## Appendix: One growth mode for the dislocation pipe tail

### Model and conventions

Sb enters Si from a surface at $z=0$ along a straight dislocation normal to it. The dislocation is a pipe of radius $a$ with diffusivity $D_d$, and the lattice around it has diffusivity $D$. Let $c(r,z,t)$ be the lattice concentration for $r\ge a$. The pipe is uniform over its cross-section and holds the concentration $s\,c(a,z,t)$, where $s$ is the segregation factor. Pipes are isolated, so each one has an unbounded lattice around it. Lattice diffusion along $z$ is left out at first. The equations are

$$\frac{\partial c}{\partial t}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right),\qquad r>a,$$

$$s\frac{\partial c}{\partial t}=sD_d\frac{\partial^2c}{\partial z^2}+\frac{2D}{a}\frac{\partial c}{\partial r},\qquad r=a.$$

The second equation is the atom balance of a pipe slice, divided by its area $\pi a^2$.

The smallest model keeps a single mode in time. The lattice concentration at the mouth of the pipe grows as $c(a,0,t)=Ce^{\omega t}$ with $\omega>0$, and has done so since $t=-\infty$.

### Closed solution

The solution that decays with $r$ and with $z$ is

$$c=C\,e^{\omega t-\kappa z}\,\frac{K_0(r\sqrt{\omega/D})}{K_0(x)},\qquad x=a\sqrt{\omega/D}.$$

It satisfies the lattice equation. Since $K_0'=-K_1$, the pipe balance gives

$$s\omega=sD_d\kappa^2-\frac{2D}{a^2}\,\frac{xK_1(x)}{K_0(x)}.$$

Solving for $\kappa$ yields

$$\kappa=\frac{A}{\sqrt{s a^2D_d/D}},\qquad A^2=\frac{2xK_1(x)}{K_0(x)}+s x^2.$$

The first term of $A^2$ is the leak into the lattice, and the second is the filling of the pipe itself.

For $\rho$ pipes per unit area, the mean concentration of a layer adds the pipe content and the lattice content. With $\int_x^\infty qK_0(q)\,dq=xK_1(x)$,

$$\bar c=\rho\pi a^2C\,e^{\omega t-\kappa z}\left[s+\frac{2K_1(x)}{xK_0(x)}\right]=\rho\pi a^2C\,\frac{A^2}{x^2}\,e^{\omega t-\kappa z}.$$

Hence $\ln\bar c$ is linear in depth:

$$\frac{d\ln\bar c}{dz}=-\frac{A}{\sqrt{s a^2D_d/D}}.$$

In this mode the slope does not depend on time. It depends on the growth rate $\omega$ through $A$.

### Numbers

All parameters of this model system are assumed: $a$ = 0.5 nm, $D$ = 10⁻¹⁵ cm²/s, $D_d$ = 10⁻¹⁰ cm²/s, $s$ = 10 and a growth time $1/\omega$ = 7200 s. The results belong to the model.

- The radial spread is $\sqrt{D/\omega}$ = 26.8 nm, so $x$ = 0.0186.
- The leak term is 0.488, the filling term is 0.00347, and $A$ = 0.701.
- The length $\sqrt{s a^2D_d/D}$ is 500 nm, so $\bar c$ falls by a factor $e$ over $1/\kappa$ = 714 nm.
- Doubling the growth time lowers $A$, and with it the steepness of the tail, by 4.1 percent.

Lattice diffusion along $z$ can be restored if the lattice surface follows the radial profile of the mode. The argument $x$ of the Bessel functions then becomes $x'$, with

$$x'^2=x^2-\frac{D}{sD_d}A^2,\qquad A^2=\frac{2x'K_1(x')}{K_0(x')}+s x^2.$$

The tail stays linear. For the assumed parameters the root of this equation lowers $A$ by 0.0085 percent.

### The general statement

Now let the concentration at the pipe wall be switched on at $t=0$ and then held. Write the flux into the lattice as $(D/a)\,G(T)\,c(a,z)$, with $T=Dt/a^2$. An exponential history is a superposition of such steps, so the leak of the mode fixes $G$:

$$\int_0^\infty e^{-pT}G(T)\,dT=\frac{K_1(\sqrt p)}{\sqrt p\,K_0(\sqrt p)},\qquad p=x^2.$$

$K_0(\sqrt p)$ has no zeros in the plane cut along negative $p$. The inverse transform therefore comes from the cut, where $p=-u^2$. With $J_1Y_0-J_0Y_1=2/(\pi u)$ it is

$$G(T)=\frac{4}{\pi^2}\int_0^\infty\frac{e^{-Tu^2}\,du}{u\,[J_0^2(u)+Y_0^2(u)]}.$$

The quasi-steady model makes two assumptions. The filling of the pipe is dropped, and the leak at each depth is computed as if the present wall concentration had been held since $t=0$. The pipe balance becomes $sD_d\,\partial^2c/\partial z^2=(2D/a^2)\,G\,c$ at $r=a$. Its decaying solution has the same slope formula, with $A$ replaced by $A_q$:

$$A_q^2=2G=\frac{8}{\pi^2}\int_0^\infty\frac{e^{-Tu^2}\,du}{u\,[J_0^2(u)+Y_0^2(u)]}.$$

Under the same assumptions the lattice content at each depth is proportional to $c(a,z)$, so $\ln\bar c$ has this slope too.

### Long times

Let $\varphi(u)=\pi/2+\arctan[Y_0(u)/J_0(u)]$, continued continuously past the zeros of $J_0$. Then $\varphi(0)=0$ and $\varphi'=2/\{\pi u[J_0^2+Y_0^2]\}$. Integration by parts with $w=Tu^2$ gives

$$A_q^2=\frac4\pi\int_0^\infty e^{-w}\,\varphi\!\left(\sqrt{w/T}\right)dw.$$

For small $u$, $\varphi\simeq\pi/[\ln(4/u^2)-2\gamma]$, where $\gamma$ is Euler's constant. Set $L=\ln(4Dt/a^2)-2\gamma$, with $2\gamma$ = 1.154. Because $\int_0^\infty e^{-w}\ln w\,dw=-\gamma$,

$$A_q^2=\frac4L-\frac{4\gamma}{L^2}+O(L^{-3}).$$

The leak term of the mode tends to $4/[\ln(4/x^2)-2\gamma]$ for small $x$. With $\omega=1/t$ this is $4/L$, the leading term of the general result. With $\omega=e^{-\gamma}/t$ it is $4/(L+\gamma)$, which also reproduces the second term.

### Comparison

The table uses $\omega=e^{-\gamma}/t$ and, as in the quasi-steady model, omits the filling term. The column $A_m$ is thus $\sqrt{2xK_1(x)/K_0(x)}$ at $x^2=e^{-\gamma}/T$.

| $T=Dt/a^2$ | $A_q$, integral | $A_m$, one mode | $2/\sqrt L$ |
|---|---|---|---|
| 100 | 0.831 | 0.855 | 0.909 |
| 10⁴ | 0.626 | 0.632 | 0.651 |
| 10⁶ | 0.521 | 0.523 | 0.534 |

In each row the mode lies between the integral and the leading logarithm. From the first row to the last, time grows by a factor of 1.00 × 10⁴, while $A_q$ falls by a factor of 1.60. This is the weak time dependence of the slope.

How closely does a single growth mode follow the quasi-steady slope as time passes? The figure shows $A_q$, $A_m$ and $2/\sqrt L$ against $T$, with $\omega=e^{-\gamma}/t$ at each time and the filling term omitted. All three fall slowly and draw together, and the mode stays much closer to the integral than the leading logarithm does.

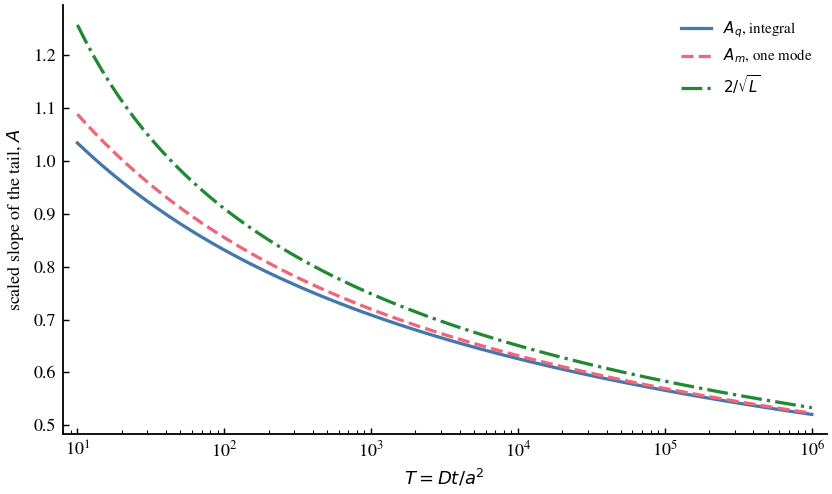

For the assumed parameters above, the matching step has the age $t=e^{-\gamma}/\omega$ = 4040 s. The integral then gives $A_q$ = 0.689 and a decay length of 726 nm, against $A$ = 0.701 and 714 nm for the mode with its filling term.

The one-mode model thus gives the linear tail and its scale $\sqrt{s a^2D_d/D}$ in closed form. It shares the logarithm of the general statement, and the two differ in how the wall concentration reached its present value and in the filling term.